# Why does relaxation slow down at a critical point, and why does a conservation law change the dynamic exponent?

I can derive the static results of Landau theory, but I do not see how the dynamic ones follow from them. For a non-conserved order parameter ("model A") and a conserved one ("model B") I would like to understand four things.

1. How does one get the relaxation rate of a mode with wave number $k$?
2. Why is the dynamic exponent $z=2$ in one case and $z=4$ in the other, and what has to be assumed to turn these into $2-\eta$ and $4-\eta$?
3. How do the relaxation times above and below $T_c$ compare?
4. Which model describes an ordering alloy, given that its atoms are conserved? Can someone put numbers on it for a model alloy of the β-brass (CuZn) kind, with an assumed $T_c$ of 740 K?

---

## Answer

The relaxation rate of a mode is a kinetic coefficient divided by a susceptibility. The susceptibility diverges at the critical point, so a finite kinetic coefficient gives a vanishing rate. A conservation law multiplies the kinetic coefficient by $k^2$, which adds 2 to the dynamic exponent. These statements follow from the premises below.

### 1. Premises and conventions

**Field.** The order parameter is a real scalar field $\phi(\mathbf x,t)$ in a periodic box of volume $V$ in $d$ dimensions. Its Fourier amplitudes are

$$\phi_{\mathbf k}=V^{-1/2}\int d^dx\,e^{-i\mathbf k\cdot\mathbf x}\,\phi(\mathbf x),$$

and the wave numbers are restricted to lie below a fixed cutoff.

**Free energy.** A configuration has the Ginzburg–Landau free energy

$$F[\phi]=\int d^dx\left[\frac r2\phi^2+\frac u4\phi^4+\frac c2(\nabla\phi)^2-h\phi\right],\tag{1}$$

with

$$r=r_0\,\varepsilon,\qquad \varepsilon=\frac{T-T_c}{T_c},\qquad|\varepsilon|\ll1 .$$

The constants $r_0$, $u$ and $c$ are positive. The probe field $h$ is zero unless stated otherwise. Varying (1) and integrating the gradient term by parts gives the local chemical potential

$$\mu=\frac{\delta F}{\delta\phi}=r\phi+u\phi^3-c\nabla^2\phi-h .\tag{2}$$

**Dynamics.** We assume that $\phi$ is coupled to no other slow variable and that its rate of change is linear in $\mu$, without inertia or memory. The fast degrees of freedom act as a heat bath and supply a noise $\zeta$.

In *model A* the field can change locally, so it moves down the free-energy gradient at each point:

$$\partial_t\phi=-\Gamma\mu+\zeta .\tag{3}$$

In *model B* the integral of $\phi$ is conserved, so the field obeys a continuity equation $\partial_t\phi=-\nabla\cdot\mathbf j$. We take the current to be $-\lambda\nabla\mu$ plus a random part, whose negative divergence is $\zeta$:

$$\partial_t\phi=\lambda\nabla^2\mu+\zeta .\tag{4}$$

The kinetic coefficients $\Gamma$ and $\lambda$ are assumed positive and constant across the transition. Since $\nabla^2$ becomes $-k^2$ in Fourier space, both time-dependent Ginzburg–Landau equations have the form

$$\partial_t\phi_{\mathbf k}=-L_k\,\mu_{\mathbf k}+\zeta_{\mathbf k},\qquad L_k=\begin{cases}\Gamma&\text{(A)}\\ \lambda k^2&\text{(B).}\end{cases}\tag{5}$$

Without noise and at fixed $h$, the chain rule gives $dF/dt=-\sum_{\mathbf k}L_k|\mu_{\mathbf k}|^2\le0$, so both dynamics are relaxational.

**Noise.** The noise is Gaussian, with zero mean and

$$\langle\zeta_{\mathbf k}(t)\,\zeta^*_{\mathbf k'}(t')\rangle=2k_BT\,L_k\,\delta_{\mathbf k\mathbf k'}\,\delta(t-t').\tag{6}$$

Section 7 shows that this strength makes the Boltzmann distribution stationary. In model B, $L_0=0$, so neither the force nor the noise changes the total amount of $\phi$.

**Mean-field approximation.** In sections 2 to 5 we keep terms of first order in the deviation from a uniform minimum of $F$. In this approximation $T_c$ is the temperature at which $r$ vanishes.

### 2. The restoring force

A uniform stationary state $\bar\phi$ satisfies $r\bar\phi+u\bar\phi^3=0$. The minima of $F$ are

$$\bar\phi=0\quad(r>0),\qquad\bar\phi=\pm\sqrt{|r|/u}\quad(r<0).$$

In model B the mean of $\phi$ is fixed by the initial state, and we choose it equal to $\bar\phi$. This means the symmetric composition above $T_c$ and a single one of the two coexisting phases below it.

Write $\phi=\bar\phi+\psi$. Then $\phi^3=\bar\phi^3+3\bar\phi^2\psi+O(\psi^2)$, the terms without $\psi$ cancel in (2), and

$$\mu_{\mathbf k}=(\tilde r+ck^2)\,\psi_{\mathbf k}-h_{\mathbf k}.\tag{7}$$

Here $\tilde r$ is the curvature of the free-energy density at its minimum:

$$\tilde r=r+3u\bar\phi^2=\begin{cases}r&(T>T_c)\\ -|r|+3|r|=2|r|&(T<T_c).\end{cases}\tag{8}$$

A static field brings a mode to rest when $\mu_{\mathbf k}=0$. The static susceptibility $\chi_k=\psi_{\mathbf k}/h_{\mathbf k}$ is therefore

$$\chi_k=\frac1{\tilde r+ck^2}=\frac{\xi^2}{c\,(1+k^2\xi^2)},\qquad \xi=\sqrt{\frac c{\tilde r}} .\tag{9}$$

In three dimensions the inverse Fourier transform of (9) is $e^{-|\mathbf x|/\xi}/(4\pi c|\mathbf x|)$, which identifies $\xi$ as the correlation length. By (8), $\chi_0\propto|\varepsilon|^{-1}$ and $\xi\propto|\varepsilon|^{-1/2}$ on both sides of the transition.

### 3. The relaxation rates

Inserting (7) into (5) gives an independent linear equation for each mode:

$$\partial_t\psi_{\mathbf k}=-\omega_k\,\psi_{\mathbf k}+L_kh_{\mathbf k}+\zeta_{\mathbf k},\qquad \omega_k=\frac{L_k}{\chi_k}.\tag{10}$$

Set $h=0$ and average over the noise. An initial disturbance then decays as

$$\langle\psi_{\mathbf k}(t)\rangle=\psi_{\mathbf k}(0)\,e^{-t/\tau_k},\qquad\tau_k=1/\omega_k ,$$

with the rates

$$\boxed{\;\omega_k^{A}=\Gamma\,(\tilde r+ck^2),\qquad \omega_k^{B}=\lambda k^2\,(\tilde r+ck^2).\;}\tag{11}$$

Above $T_c$ one has $\tilde r=r$, and below it $\tilde r=2|r|$.

In model A the uniform mode has the relaxation time

$$\tau_0=\frac{\chi_0}{\Gamma}=\frac1{\Gamma\tilde r}\propto\frac1{|T-T_c|}.\tag{12}$$

This divergence is critical slowing down. The coefficient $\Gamma$ is constant by premise, so the divergence comes from the flattening of the free-energy minimum: a given displacement produces a force that tends to zero as $T\to T_c$.

In model B the uniform mode does not relax at any temperature. For $k\xi\ll1$, equation (11) becomes the diffusion law

$$\omega_k^B\simeq Dk^2,\qquad D=\lambda\tilde r=\frac{\lambda}{\chi_0}.\tag{13}$$

Critical slowing down appears here as a diffusion coefficient that vanishes in proportion to $|T-T_c|$.

### 4. The same rate governs response and fluctuations

Drive the mode with $h_{\mathbf k}\propto e^{-i\Omega t}$. The average of (10) gives $(\omega_k-i\Omega)\langle\psi_{\mathbf k}\rangle=L_kh_{\mathbf k}$, so the dynamic susceptibility is

$$\chi(k,\Omega)=\frac{\chi_k}{1-i\Omega\tau_k}.$$

Its imaginary part, $\chi_k\Omega\tau_k/(1+\Omega^2\tau_k^2)$, peaks at $\Omega=\omega_k$. The absorption peak of the uniform mode in model A thus moves to zero frequency at $T_c$.

For spontaneous fluctuations set $h=0$. For $\omega_k>0$ the stationary solution of (10) is

$$\psi_{\mathbf k}(t)=\int_0^\infty ds\;e^{-\omega_ks}\,\zeta_{\mathbf k}(t-s).$$

Multiply this by its complex conjugate at time zero and average with (6). The delta function removes one of the two integrals and leaves

$$\begin{aligned}C_k(t)&=\langle\psi_{\mathbf k}(t)\psi^*_{\mathbf k}(0)\rangle=2k_BTL_k\int_0^\infty ds\;e^{-\omega_k(2s+|t|)}\\&=k_BT\,\chi_k\,e^{-\omega_k|t|}.\end{aligned}\tag{14}$$

At $t=0$ the kinetic coefficient has dropped out, and $C_k(0)=k_BT\chi_k$ is the equipartition value. For $k\ne0$ the two models therefore have the same equal-time fluctuations and different lifetimes of those fluctuations.

### 5. The mean-field dynamic exponents

The dynamic exponent $z$ is defined by the scaling form

$$\omega_k=\xi^{-z}\,W(k\xi),\tag{15}$$

where the limit $\xi\to\infty$ is taken at fixed $x=k\xi>0$ and $W(x)$ is finite and non-zero. In words, a fluctuation whose size is comparable to $\xi$ lives for a time proportional to $\xi^z$.

Substitute $\tilde r=c/\xi^2$ and $k=x/\xi$ in (11):

$$\omega_k^A=\Gamma c\;\xi^{-2}\,(1+x^2),\qquad \omega_k^B=\lambda c\;\xi^{-4}\,x^2(1+x^2).\tag{16}$$

Comparison with (15) gives

$$z=2\quad\text{(A)},\qquad z=4\quad\text{(B)}.$$

The same exponents appear at $T_c$ itself, where (11) reduces to $\omega_k^A=\Gamma ck^2$ and $\omega_k^B=\lambda ck^4$.

The two extra powers in model B can also be read from (13). A conserved fluctuation of size $\xi$ decays by transport over that distance, which takes a time of order $\xi^2/D$. Since $D=\lambda c/\xi^2$, this time is of order $\xi^4/(\lambda c)$.

### 6. Above and below the transition

Compare two temperatures at the same distance from $T_c$, labelled $+$ for above and $-$ for below. Equations (8) and (12) give for model A

$$\tau_0^+=\frac1{\Gamma|r|},\qquad\tau_0^-=\frac1{2\Gamma|r|},\qquad\boxed{\;\frac{\tau_0^-}{\tau_0^+}=\frac12 .\;}\tag{17}$$

The ratio is that of the two susceptibilities. Its value rests on the quartic form of (1), on the mean-field approximation and on the equality of $\Gamma$ on the two sides.

At a common non-zero wave number $L_k$ cancels, so for both models

$$\frac{\tau_k^-}{\tau_k^+}=\frac{|r|+ck^2}{2|r|+ck^2}=\frac{1+k^2\xi_+^2}{2+k^2\xi_+^2},\qquad\xi_+=\sqrt{c/|r|}.$$

This ratio rises from $1/2$ at long wavelengths to 1 for $k\xi_+\gg1$. In model B the factor $1/2$ is to be understood as the limit $k\to0$, that is, as $D^-=2D^+$.

The rates in (17) can be checked without linearising. For a uniform field without noise, model A reads

$$\dot\phi=-\Gamma\,(r\phi+u\phi^3).$$

For a non-zero initial value $\phi_{\rm in}$, the variable $Y=\phi^{-2}$ obeys the linear equation $\dot Y=2\Gamma(rY+u)$. Its solution for $r\neq0$ is

$$\frac1{\phi^2(t)}=\left(\frac1{\phi_{\rm in}^2}+\frac ur\right)e^{2\Gamma rt}-\frac ur .$$

For $r>0$ the exponential dominates at late times, and $\phi\propto e^{-\Gamma rt}$. For $r<0$ the difference $Y-u/|r|$ decays as $e^{-2\Gamma|r|t}$, and $\phi-\bar\phi$ is proportional to this difference at first order. Both rates agree with (17).

For $r=0$ the equation is $\dot Y=2\Gamma u$, so

$$\phi(t)=\frac{\phi_{\rm in}}{\sqrt{1+2\Gamma u\,\phi_{\rm in}^2\,t}} .$$

The infinite relaxation time at $T_c$ thus corresponds, in this noiseless equation, to a decay as $t^{-1/2}$.

### 7. Beyond linearisation: where the exponent $\eta$ enters

Now keep both the quartic term and the noise. In this section $T_c$, $\xi$ and $\chi_k$ denote the transition temperature, correlation length and susceptibility of the full nonlinear model, and we take $T>T_c$ and $h=0$.

**The initial decay rate.** Expand $\phi$ in orthonormal cosine and sine modes with real amplitudes $q_\alpha$ and kinetic coefficients $L_\alpha$. The box and the cutoff make their number finite. In model B the uniform mode is held at zero and left out.

With $\partial_\alpha=\partial/\partial q_\alpha$, the Fokker–Planck equation belonging to (5) and (6) is

$$\partial_tP=\sum_\alpha L_\alpha\,\partial_\alpha\!\left(P\,\partial_\alpha F+k_BT\,\partial_\alpha P\right).$$

Each bracket vanishes for $P_{\rm eq}\propto e^{-F/k_BT}$, which justifies the noise strength in (6). The mean of an observable $f$ at time $t$, for a given initial configuration, is $e^{t\mathcal G}f$, where $\mathcal G$ is the adjoint of the Fokker–Planck operator:

$$\begin{aligned}\mathcal Gf&=\sum_\alpha L_\alpha\left(k_BT\,\partial_\alpha^2f-\partial_\alpha F\,\partial_\alpha f\right)\\&=\frac{k_BT}{P_{\rm eq}}\sum_\alpha L_\alpha\,\partial_\alpha\!\left(P_{\rm eq}\,\partial_\alpha f\right).\end{aligned}$$

Multiply by $gP_{\rm eq}$, with $g$ a second observable, and integrate by parts. For polynomially bounded observables the boundary terms vanish because $u>0$, and

$$\langle g\,\mathcal Gf\rangle=-k_BT\sum_\alpha L_\alpha\,\langle\partial_\alpha g\;\partial_\alpha f\rangle .\tag{18}$$

Hence $-\mathcal G$ is symmetric and non-negative with respect to the equilibrium average, and its zero eigenvalue belongs to the constant function.

Let $q$ be one amplitude with wave number $k$. The symmetry $\phi\to-\phi$ gives $\langle q\rangle=0$, so $q$ has no component along the constant function. Expanding $q$ in the remaining eigenfunctions, with eigenvalues $\kappa_n>0$ of $-\mathcal G$, gives

$$C_k(t)=\langle q\,e^{t\mathcal G}q\rangle=C_k(0)\sum_np_n\,e^{-\kappa_nt}\qquad(t\ge0).$$

The weights $p_n$ are normalised squares of the expansion coefficients, so $p_n\ge0$ and $\sum_np_n=1$.

Adding a term $-hq$ to $F$ and differentiating the Boltzmann average of $q$ at $h=0$ gives $C_k(0)=\langle q^2\rangle=k_BT\chi_k$. Setting $f=g=q$ in (18) gives the initial slope $\dot C_k(0^+)=-k_BTL_k$. Dividing the second result by the first yields

$$\sum_np_n\kappa_n=\frac{L_k}{\chi_k}.\tag{19}$$

The formula $L_k/\chi_k$ therefore survives in the nonlinear model as the *initial* decay rate, with the full susceptibility in the denominator.

**The relaxation time.** Define $\tau_k=1/\omega_k$ by the area under the normalised correlation function,

$$\tau_k=\int_0^\infty\frac{C_k(t)}{C_k(0)}\,dt=\sum_n\frac{p_n}{\kappa_n}.$$

For the single exponential (14) this agrees with the earlier definition. The Cauchy–Schwarz inequality gives

$$1=\Big(\sum_np_n\Big)^2\le\Big(\sum_np_n\kappa_n\Big)\Big(\sum_n\frac{p_n}{\kappa_n}\Big)=\frac{L_k}{\chi_k}\,\tau_k .$$

If we define an effective kinetic coefficient by $L_k^{\rm eff}=\chi_k/\tau_k$, then

$$\omega_k=\frac{L_k^{\rm eff}}{\chi_k},\qquad L_k^{\rm eff}\le L_k .\tag{20}$$

**Two further premises.** The first is static scaling. With the infinite-volume limit taken before $T\to T_c$, we assume

$$\chi_k=\xi^{2-\eta}\,X(k\xi),\qquad\xi\propto\varepsilon^{-\nu},\tag{21}$$

where $X(x)$ is finite and positive, including at $x=0$. This defines the static exponents $\eta$ and $\nu$. Equation (9) is the special case $\eta=0$, $\nu=1/2$.

The second is **Van Hove's hypothesis** that the effective kinetic coefficient is non-singular. It states that $\Gamma^{\rm eff}=L_k^{\rm eff}$ in model A, or $\lambda^{\rm eff}=L_k^{\rm eff}/k^2$ in model B, tends to a finite non-zero limit as $\xi\to\infty$ at fixed $k\xi$.

Inserting (21) into (20) and putting $k=x/\xi$ gives

$$\omega_k^A=\xi^{-(2-\eta)}\,\frac{\Gamma^{\rm eff}}{X(x)},\qquad\omega_k^B=\xi^{-(4-\eta)}\,\frac{\lambda^{\rm eff}x^2}{X(x)} .$$

Under the hypothesis, comparison with (15) yields

$$\boxed{\;z=2-\eta\quad\text{(A)},\qquad z=4-\eta\quad\text{(B)}.\;}\tag{22}$$

The uniform relaxation time of model A then diverges like the susceptibility, $\tau_0\propto\varepsilon^{-\gamma}$ with $\gamma=\nu(2-\eta)$.

The hypothesis is an additional premise, because (20) bounds the effective coefficient from above and leaves open that it tends to zero. If it behaves as $\xi^{-y}$, the exponent in (22) is raised by $y$, and (20) requires $y\ge0$. The three levels of the result are therefore:

| Premises | Model A | Model B |
|---|---|---|
| Linearised equations | $z=2$ | $z=4$ |
| Nonlinear equations, scaling forms (15) and (21) | $z\ge2-\eta$ | $z\ge4-\eta$ |
| The same, with Van Hove's hypothesis | $z=2-\eta$ | $z=4-\eta$ |

### 8. Numerical illustration: a model alloy of the β-brass kind

Take equal numbers of two species, labelled Cu and Zn, on a body-centred cubic lattice with cube edge $a$ and site density $\rho=2/a^3$. We treat this model in the mean-field approximation, and all numbers below are the model's.

**Statics.** Let $\sigma_i=+1$ for Cu and $-1$ for Zn, and let $m_i=\langle\sigma_i\rangle$. Assume an energy $J\sigma_i\sigma_j$ for each nearest-neighbour bond, with $J>0$ so that unlike neighbours are favoured. Treating the sites as independent gives the Bragg–Williams free energy

$$F=J\sum_{\langle ij\rangle}m_im_j+k_BT\sum_is(m_i),$$

$$s(m)=\frac{1+m}2\ln\frac{1+m}2+\frac{1-m}2\ln\frac{1-m}2=-\ln2+\frac{m^2}2+\frac{m^4}{12}+\dots$$

The long-range order parameter is $\phi_i=e_im_i$, with $e_i=+1$ on cube corners and $-1$ on cube centres. Every bond joins the two sublattices, so $e_ie_j=-1$ and the bond term becomes $-J\sum_{\langle ij\rangle}\phi_i\phi_j$. The entropy term keeps its form because $s$ is even.

Summing a plane wave over the eight neighbours at $(\pm1,\pm1,\pm1)\,a/2$ multiplies it by $8b_{\mathbf k}$, where

$$b_{\mathbf k}=\cos\frac{k_xa}2\cos\frac{k_ya}2\cos\frac{k_za}2=1-\frac{a^2k^2}8+O(k^4).$$

The inverse susceptibility of the disordered state is thus $\rho\,(k_BT-8Jb_{\mathbf k})$. Matching this to (9), and matching the quartic term at $T_c$ to (1), gives

$$k_BT_c=8J,\qquad r_0=\rho k_BT_c,\qquad c=\frac{r_0a^2}8,\qquad u=\frac{r_0}3 .\tag{23}$$

**Kinetics.** Assume that atoms exchange across nearest-neighbour bonds, with a net flux proportional to the difference of chemical potentials:

$$\dot m_i=-\frac w{k_BT_c}\sum_{j\text{ next to }i}\left(\frac{\partial F}{\partial m_i}-\frac{\partial F}{\partial m_j}\right).$$

The constant $w$ sets the exchange rate per bond. Each bond contributes opposite amounts to its two ends, so $\sum_im_i$ is conserved. Multiplying by $e_i$ and using $e_ie_j=-1$ turns the difference into a sum:

$$\dot\phi_i=-\frac w{k_BT_c}\sum_{j\text{ next to }i}\left(\frac{\partial F}{\partial\phi_i}+\frac{\partial F}{\partial\phi_j}\right).$$

Since $s''$ is even, the linearised equations have the same coefficients on both sublattices, in the ordered state as well. Different wave vectors therefore do not mix, and the long-wavelength composition modes drop out of the linear equation for the order parameter.

With $\partial F/\partial\phi_i=\mu/\rho$, comparison with (5) gives $L_k=8w(1+b_{\mathbf k})/r_0$. This tends to a non-zero constant as $k\to0$:

$$\Gamma=\frac{16w}{r_0}.\tag{24}$$

The long-range order parameter thus follows **model A**. An exchange of unlike neighbours conserves the atoms but changes $\sum_i\phi_i$, because it moves them between the sublattices.

Reversing the sign of $J$ gives an alloy that unmixes, with order parameter $\phi_i=m_i$ and the same coefficients (23), with $|J|$ in place of $J$. The difference in the kinetic equation then remains a difference, so $L_k=8w(1-b_{\mathbf k})/r_0\simeq\lambda k^2$ with $\lambda=wa^2/r_0$. This unmixing counterpart follows **model B**.

**Numbers.** Inserting these coefficients into (9), (17) and (16) gives

$$\xi_+=\frac a{\sqrt{8|\varepsilon|}},\qquad\tau_0^+=\frac1{16w|\varepsilon|},\qquad\tau_0^-=\frac1{32w|\varepsilon|},$$

$$\tau^B=\frac{\xi_+^4}{2\lambda c}=\frac1{16w\varepsilon^2},$$

where $\tau^B$ is the relaxation time of the unmixing counterpart above $T_c$ at $k=1/\xi_+$.

Take the assumed values $T_c$ = 740 K, $a$ = 0.3 nm and $w$ = 1.0 × 10⁶ s⁻¹. The time scale $1/(16w)$ is then 62.5 ns, and the formulas give:

| Distance from $T_c$ (K) | $\xi_+$ (nm) | $\tau_0^+$ (ms) | $\tau_0^-$ (ms) | $\tau^B$ (ms) |
|---|---|---|---|---|
| 10 | 0.912 | 0.00462 | 0.00231 | 0.342 |
| 1 | 2.89 | 0.0462 | 0.0231 | 34.2 |
| 0.1 | 9.12 | 0.463 | 0.231 | 3420 |

The effect of truncating $s$ at fourth order can be found by keeping the whole function. The ordered state then solves $\operatorname{artanh}\bar\phi=(T_c/T)\,\bar\phi$, and $s''=1/(1-\bar\phi^2)$ gives

$$\frac1{\tau_0^-}=16w\left[\frac{T/T_c}{1-\bar\phi^2}-1\right],$$

while $\tau_0^+$ is unchanged. For the three rows the ratio $\tau_0^-/\tau_0^+$ becomes 0.4879, 0.4988 and 0.4999, approaching the value $1/2$ of (17).

In the table, each tenfold step towards $T_c$ multiplies $\xi_+$ by $\sqrt{10}$. It lengthens the relaxation time of the long-range order tenfold, as $z=2$ requires, and that of the conserved counterpart a hundredfold, as $z=4$ requires. At 1 K from the transition, the long-range order of the model alloy relaxes in 0.0462 ms above $T_c$ and in 0.0231 ms below it.

A plateau at $1/\tau_0^+$ for small $k$ sets the ordering alloy (model A) above $T_c$ apart from its unmixing counterpart (model B), whose rate keeps falling as $Dk^2$. The figure shows the rates (11) against $k$ for the assumed $a$ and $w$, both at $T_c$ and 1 K above it, where $\xi_+$ = 2.89 nm. For $k\xi_+\gg1$ the curves above $T_c$ approach the critical ones, whose slopes on the logarithmic axes are the dynamic exponents $z=2$ and $z=4$.

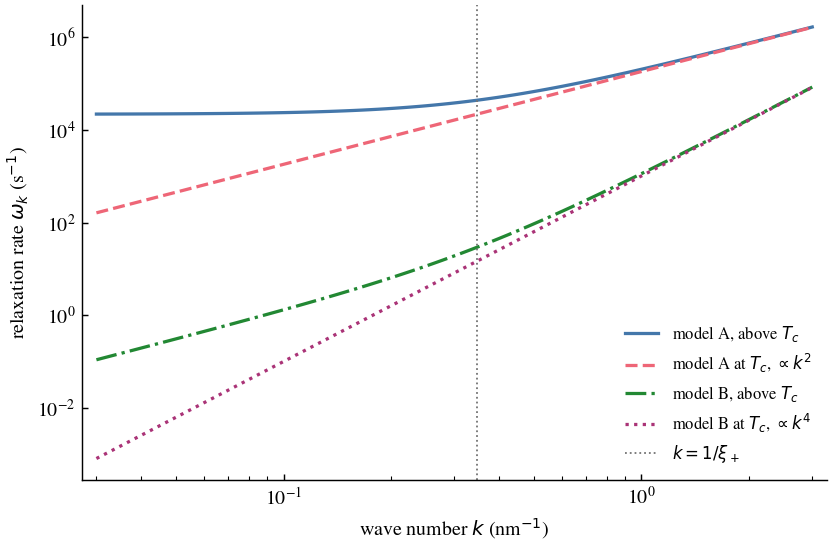

